# Bridging traction from the slope of the resistance curve: limits and scaling

## Problem

Two Si beams, each of thickness $h$ = 0.3 mm, are joined by a rubber-toughened epoxy and opened by equal and opposite pure moments, $m$ per unit width on each arm. A crack grows quasi-statically by a length $L$ from an unbridged notch. The premises are:

1. The arms are linear elastic, in plane strain with small displacements, and free of residual stress and body force. They are in pure bending far behind the notch and unloaded far ahead of the tip. The cube axes lie along their length, thickness and width.
2. The epoxy is a plane of zero thickness. During growth the energy release rate at the tip equals the tip toughness $\Gamma_0$.
3. Behind the tip, rubber ligaments pull the faces together with a traction $s(\delta)$, where $\delta$ is the total opening. The function is the same at every point, and no point recloses.

For explicit results take linear softening,

$$s=s_0\left(1-\delta/\delta_c\right)\quad(0\le\delta\le\delta_c),\qquad s=0\quad(\delta>\delta_c).$$

The assumed parameters of the model adhesive are $\Gamma_0$ = 20 J/m², $s_0$ = 5 MPa and $\delta_c$ = 50 µm. Numbers that rest on them belong to the model. For Si use the compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018).

Relate the traction to the resistance curve, find the dimensionless groups, derive the limits and crossovers of each, and evaluate them.

## 1. Traction as a slope

Zero strain across the width and zero stress through the thickness give the bending modulus and the stiffness per unit width:

$$E'=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad D=\frac{E'h^3}{12}.$$

Evaluate the J integral along the outer boundary. The free surfaces and the unloaded end contribute nothing. Each bent arm contributes $m^2/2D$, so

$$J=\frac{m^2}{D}=\frac{12m^2}{E'h^3},\tag{1}$$

independent of the crack length.

Let $x$ run from the tip back to the notch root at $x=L$, where the opening is the end opening $\delta_e$. By path independence the contour may be shrunk onto the tip and the bridged faces. The tip gives $\Gamma_0$ and the faces give $\int_0^L s\,\delta'(x)\,\mathrm dx$. Premise 3 allows $\delta$ to serve as the integration variable, so the value of $J$ during growth is

$$J_R=\Gamma_0+\int_0^{\delta_e}s(\delta)\,\mathrm d\delta .$$

Since $\Gamma_0$ is constant, differentiation gives, wherever $s$ is continuous,

$$\boxed{s(\delta_e)=\frac{\mathrm dJ_R}{\mathrm d\delta_e}=\frac{2m}{D}\,\frac{\mathrm dm}{\mathrm d\delta_e}}\tag{2}$$

No premise on the ratio $L/h$ has been used.

For linear softening, define the bridging work $\Gamma_b=s_0\delta_c/2$. Then

$$J_R=\Gamma_0+s_0\delta_e-\frac{s_0\delta_e^2}{2\delta_c}=\Gamma_{ss}-\Gamma_b\left(1-\frac{\delta_e}{\delta_c}\right)^2,\tag{3}$$

with $\Gamma_{ss}=\Gamma_0+\Gamma_b$. The curve starts with slope $s_0$ and joins the plateau $\Gamma_{ss}$ with zero slope at $\delta_e=\delta_c$. The extension at that point is called $L_s$.

## 2. Dimensional analysis

At fixed ratios of the elastic constants, $J_R$ depends on $E'$, $h$, $\Gamma_0$, $s_0$, $\delta_c$ and $L$. These six quantities contain two dimensions, force and length, so there are four groups. Choose $s_0/E'$ and

$$a=\sqrt{\frac{\Gamma_0}{\Gamma_b}},\qquad \lambda=\frac{L}{\ell},\qquad \frac{h}{\ell_m},$$

where

$$\ell=\left(\frac{D\delta_c}{2s_0}\right)^{1/4},\qquad \ell_m=\frac{E'\delta_c}{s_0}.$$

Multiply the elastic constants by any factor, and divide all displacements, $\delta_c$ and $\Gamma_0$ by the same factor. The stresses still solve the problem. This operation changes $s_0/E'$ but leaves $J_R/\Gamma_b$ and the other three groups unchanged, so $s_0/E'$ drops out:

$$J_R/\Gamma_b=F(a,\lambda,h/\ell_m).$$

By (3), the same ratio expressed through the end opening depends on $a$ and $\delta_e/\delta_c$, and the thickness is absent.

## 3. Solution for slender arms

For $h\ll L$, take the arms as Euler–Bernoulli beams clamped at the tip. The local moment per unit width is $\mu=D\delta''/2$, and equilibrium requires $\mu''=-s$. The boundary conditions are

$$\delta(0)=\delta'(0)=0,\qquad \mu(0)=\sqrt{D\Gamma_0},\qquad \mu(L)=m,\qquad \mu'(L)=0.$$

Multiplying the equilibrium equation by $\delta'$ and integrating gives

$$\frac{\mu^2}{D}-\mu'\delta'-\int_0^{\delta}s\,\mathrm d\delta=\Gamma_0 .$$

At $x=L$ this reproduces the J-integral balance of part 1.

Put $\xi=x/\ell$ and $u=1-\delta/\delta_c=s/s_0$. With primes on $u$ denoting derivatives in $\xi$, the moment is $\mu=-\sqrt{D\Gamma_b}\,u''$ and

$$u''''=u,\qquad u(0)=1,\quad u'(0)=0,\quad u''(0)=-a,\quad u'''(\lambda)=0 .$$

The group $h/\ell_m$ does not appear. With $f_{0,2}=\tfrac12(\cosh\xi\pm\cos\xi)$ and $f_{1,3}=\tfrac12(\sinh\xi\pm\sin\xi)$, the solution is

$$u=f_0-af_2+bf_3,\qquad b=\frac{af_3(\lambda)-f_1(\lambda)}{f_0(\lambda)}.\tag{4}$$

Define an angle $\theta(\lambda)$ by

$$\cos\theta=\frac{1+\cosh\lambda\cos\lambda}{\cosh\lambda+\cos\lambda},\qquad \sin\theta=\frac{\sinh\lambda\sin\lambda}{\cosh\lambda+\cos\lambda}.$$

The squares add to one, and

$$\tan\frac\theta2=\tanh\frac\lambda2\,\tan\frac\lambda2,\qquad \theta'=\frac{\sinh\lambda+\sin\lambda}{\cosh\lambda+\cos\lambda}.\tag{5}$$

Evaluating $u$ and $u''$ at the notch root gives

$$\frac{\delta_e}{\delta_c}=1-\cos\theta+a\sin\theta,\qquad \frac{J_R}{\Gamma_b}=(a\cos\theta+\sin\theta)^2.\tag{6}$$

Dividing the $\theta$ derivatives of $J_R$ and $\delta_e$ gives $s_0(\cos\theta-a\sin\theta)=s_0u(\lambda)$, in agreement with (2). This traction vanishes at $\lambda_s=L_s/\ell$, where

$$\theta(\lambda_s)=\theta_s=\operatorname{arccot}a.\tag{7}$$

For $\lambda\le\lambda_s$ the resistance can therefore be written $J_R=\Gamma_{ss}\cos^2(\theta_s-\theta)$.

**Check of premise 3.** While $s\ge0$, the relations $\mu''\le0$ and $\mu'(L)=0$ give $\mu'\ge0$. Hence $\mu$ is positive and $\delta$ increases with $x$. At fixed $\xi$, (4) gives $\partial u/\partial\lambda=-u(\lambda)f_3(\xi)/f_0(\lambda)\le0$. A material point also moves to larger $\xi$ as the tip advances, so both changes open it.

## 4. Limits in the crack extension

**Short extension, $\lambda\ll1$.** Expanding (5) gives

$$\theta=\frac{\lambda^2}{2}-\frac{\lambda^6}{180}+O(\lambda^{10}).\tag{8}$$

At fixed $a$, (6) becomes

$$\frac{\delta_e}{\delta_c}=\frac{a\lambda^2}{2}+\frac{\lambda^4}{8}+O(\lambda^6),\qquad \frac{J_R-\Gamma_0}{\Gamma_b}=a\lambda^2+\frac{1-a^2}{4}\lambda^4+O(\lambda^6).$$

In dimensional form, for $h\ll L\ll\ell$,

$$\delta_e\simeq\sqrt{\frac{\Gamma_0}{D}}\,L^2+\frac{s_0L^4}{4D}.$$

The first term comes from the curvature at the tip, and the second from the added moment that balances the ligaments. They are equal at

$$L_\times=2\sqrt a\,\ell=2\left(\frac{D\Gamma_0}{s_0^2}\right)^{1/4},$$

which is independent of $\delta_c$. For $2\sqrt a\ll1$, the rise of $J_R$ changes from $L^2$ to $L^4$ at this length. The length $L_\times$ lies before the plateau if $2\sqrt a<\lambda_s$, which by (7) means $a$ < 0.558.

**Near the plateau, $\varepsilon=\lambda_s-\lambda\ll1$.** Insert $\theta_s-\theta=\theta'\varepsilon-\theta''\varepsilon^2/2+\dots$ into $\Gamma_{ss}-J_R=\Gamma_{ss}\sin^2(\theta_s-\theta)$:

$$\frac{\Gamma_{ss}-J_R}{\Gamma_{ss}}=\theta'^2\varepsilon^2\left[1-\frac{\theta''}{\theta'}\varepsilon+O(\varepsilon^2)\right].$$

Here $\theta'$ and $\theta''=2\cos\theta/(\cosh\lambda+\cos\lambda)$ are taken at $\lambda_s$. For $L>L_s$ the faces beyond $x=L_s$ carry no traction, and a zone of fixed length travels with the tip.

**The slope against extension.** The chain rule gives

$$\frac{\mathrm dJ_R}{\mathrm dL}=s(\delta_e)\frac{\mathrm d\delta_e}{\mathrm dL}=\frac{\Gamma_{ss}}{\ell}\,\theta'\sin 2(\theta_s-\theta).$$

This slope has the unit of a stress, but it contains the thickness through $\ell$. In the beam model it vanishes at $L=0$, where the traction is largest. The traction must therefore be read from the slope against $\delta_e$.

## 5. Limits in the toughness ratio

**Bridging dominates, $a\ll1$.** At $a=0$, (7) requires $\cos\theta=0$. Thus $\lambda_s=\lambda_0$, the first root of $1+\cosh\lambda\cos\lambda=0$, which is 1.875. With $\theta_s=\pi/2-a+O(a^3)$,

$$\lambda_s=\lambda_0-\kappa a+O(a^2),\qquad \kappa=\frac{1}{\theta'(\lambda_0)},$$

and $\kappa$ = 0.734. The leading length scales as $(D\delta_c/s_0)^{1/4}$. A small tip toughness shortens the zone in proportion to $\sqrt{\Gamma_0}$, whereas it raises the plateau in proportion to $\Gamma_0$.

**The tip dominates, $a\gg1$.** Now $\theta_s=1/a-1/(3a^3)+\dots$, and inverting (8) gives $\lambda^2/2=\theta+2\theta^3/45+\dots$. Combining them,

$$\lambda_s=\sqrt{\frac2a}\left[1-\frac{13}{90a^2}+O(a^{-4})\right].$$

The leading length is $L_s\simeq(D\delta_c^2/\Gamma_0)^{1/4}$. It is independent of $s_0$, being the distance at which the unbridged parabola $\sqrt{\Gamma_0/D}\,x^2$ reaches $\delta_c$.

A single smooth bend carries the full zone length from the constant $\lambda_0$ at small $a$ to the power law $\sqrt{2/a}$ at large $a$. The plot shows the root of (7), which depends on no other parameter, with these two leading terms on logarithmic axes. The root lies below both, and at $a_\times$, where they meet, it is 0.79 times their common value.

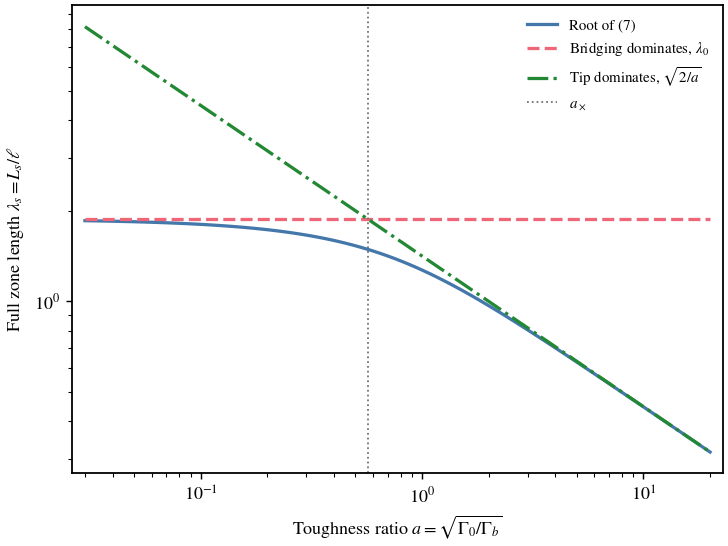

**Crossover.** The two leading terms meet at $a_\times=2/\lambda_0^2$ = 0.569, that is, at $\Gamma_0/\Gamma_b$ = 0.324. The table compares the root of (7) with the two corrected forms.

| $a$ | $\lambda_s$ from (7) | Small-$a$ form | Large-$a$ form |
|---|---|---|---|
| 1/10 | 1.802 | 1.802 | – |
| 0.400 | 1.593 | 1.581 | – |
| 1 | 1.271 | 1.141 | 1.210 |
| 3 | 0.8040 | – | 0.8034 |

**Crossover in the opening.** For $a<1$, the bridging term in (3) overtakes $\Gamma_0$ at

$$\delta_\times=\delta_c\left(1-\sqrt{1-a^2}\right)=\frac{\Gamma_0}{s_0}\left[1+\frac{a^2}{4}+O(a^4)\right].$$

For $a>1$ the bridging term stays below $\Gamma_0$ along the whole curve.

## 6. Limits in the thickness

**Thin arms.** Since $\ell^4=\ell_mh^3/24$, the beam solution gives

$$\frac{L_s}{h}=\left(\frac{h_\times}{h}\right)^{1/4},\qquad h_\times=\frac{\lambda_s^4\,\ell_m}{24}.$$

The premise $h\ll L_s$ thus requires $(h/h_\times)^{1/4}\ll1$. At a given end opening, $J_R$ is fixed, so $L\propto h^{3/4}$ and $m\propto h^{3/2}$. The surface stress in the purely bent part of an arm is $6m/h^2=\sqrt{3E'J_R/h}$ and scales as $h^{-1/2}$.

**Thick arms, $h\gg L$.** Model the zone as part of a semi-infinite crack in an unbounded isotropic solid of plane-strain modulus $E'$. The thickness drops out, so $L_s/\ell_m$ is a function of $a$.

A pair of opening line forces $P$ at $x'$ gives the stress intensity $P\sqrt{2/\pi x'}$ and the opening

$$\frac{4P}{\pi E'}\ln\left|\frac{\sqrt x+\sqrt{x'}}{\sqrt x-\sqrt{x'}}\right|.$$

Superpose closing forces $s\,\mathrm dx'$ on the applied field, whose opening is $\frac{K}{E'}\sqrt{\frac{32x}{\pi}}$ for a stress intensity $K$. Hold the net intensity at $\sqrt{E'\Gamma_0}$. With $x'=Lt^2$,

$$\delta_e=\sqrt{\frac{32\,\Gamma_0L}{\pi E'}}+\frac{4L}{\pi E'}\int_0^1 s\left[4-2t\ln\frac{1+t}{1-t}\right]\mathrm dt.\tag{9}$$

For $\delta_e\ll\delta_c$, set $s=s_0$. The integral is $2s_0$, and

$$\delta_e\simeq\sqrt{\frac{32\,\Gamma_0L}{\pi E'}}+\frac{8s_0L}{\pi E'}.$$

The exponents 1/2 and 1 replace the exponents 2 and 4 of the beam. The two terms are equal at $L=\pi a^2\ell_m/4$.

For $a\gg1$ and $\delta_e=\delta_c$, the leading profile is $\delta=\delta_ct$, so $s=s_0(1-t)$. The integral is then $\tfrac23(1+2\ln2)s_0$, and solving (9) to first order gives

$$L_s=\frac{\pi E'\delta_c^2}{32\,\Gamma_0}\left[1-\frac{1+2\ln2}{3a^2}+\dots\right].$$

**Crossover.** For $a\gg1$, $h_\times=E'\delta_c^2/(12\Gamma_0)$. The leading thin-arm length $(h_\times h^3)^{1/4}$ meets the leading thick-arm length $3\pi h_\times/8$ at $h=(3\pi/8)^{4/3}h_\times$, or 1.24 times $h_\times$. Equations (2) and (3) hold on both sides of this crossover.

## 7. Numbers for the joint

The Si arms have $E'$ = 141 GPa and $D$ = 0.317 N m. The model adhesive has $\Gamma_b$ = 125 J/m² and $\Gamma_{ss}$ = 145 J/m². Its ratio $a$ = 0.400 lies below $a_\times$, on the side where bridging dominates.

| Quantity | Value |
|---|---|
| Beam length scale $\ell$ | 1.12 mm |
| Length $\ell_m$ | 1.41 m |
| Full zone length $L_s$ | 1.79 mm |
| Crossover extension $L_\times$ | 1.42 mm |
| Crossover opening $\delta_\times$ | 4.17 µm |
| Crossover thickness $h_\times$ | 0.378 m |
| Bending stress on the plateau | 452 MPa |

The joint is on the thin side of $h_\times$, with $L_s/h$ = 5.96. Because $\ell/h$ = 3.74, the interval between $h$ and $\ell$ spans less than a decade, so the curve is evaluated from the full beam solution (6):

| $L/L_s$ | $\delta_e$ (µm) | $m$ (N m/m) | $J_R$ (J/m²) | $s(\delta_e)$ (MPa) |
|---|---|---|---|---|
| 0 | 0 | 2.52 | 20.00 | 5.00 |
| 1/2 | 8.685 | 4.35 | 59.66 | 4.13 |
| 3/4 | 24.57 | 5.98 | 112.7 | 2.54 |
| 1 | 50.00 | 6.78 | 145.0 | 0 |

By (2), a secant slope of $J_R$ against $\delta_e$ is the mean traction over the interval. For a linear law this is the traction at the middle of the interval. The two middle rows give $\Delta J_R/\Delta\delta_e$ = 3.34 MPa, and the bridging law at their mean opening of 16.6 µm gives 3.34 MPa.

Doubling $h$ in the beam model multiplies every extension by 1.68 and every moment by 2.83, and leaves the columns for $\delta_e$, $J_R$ and $s$ unchanged.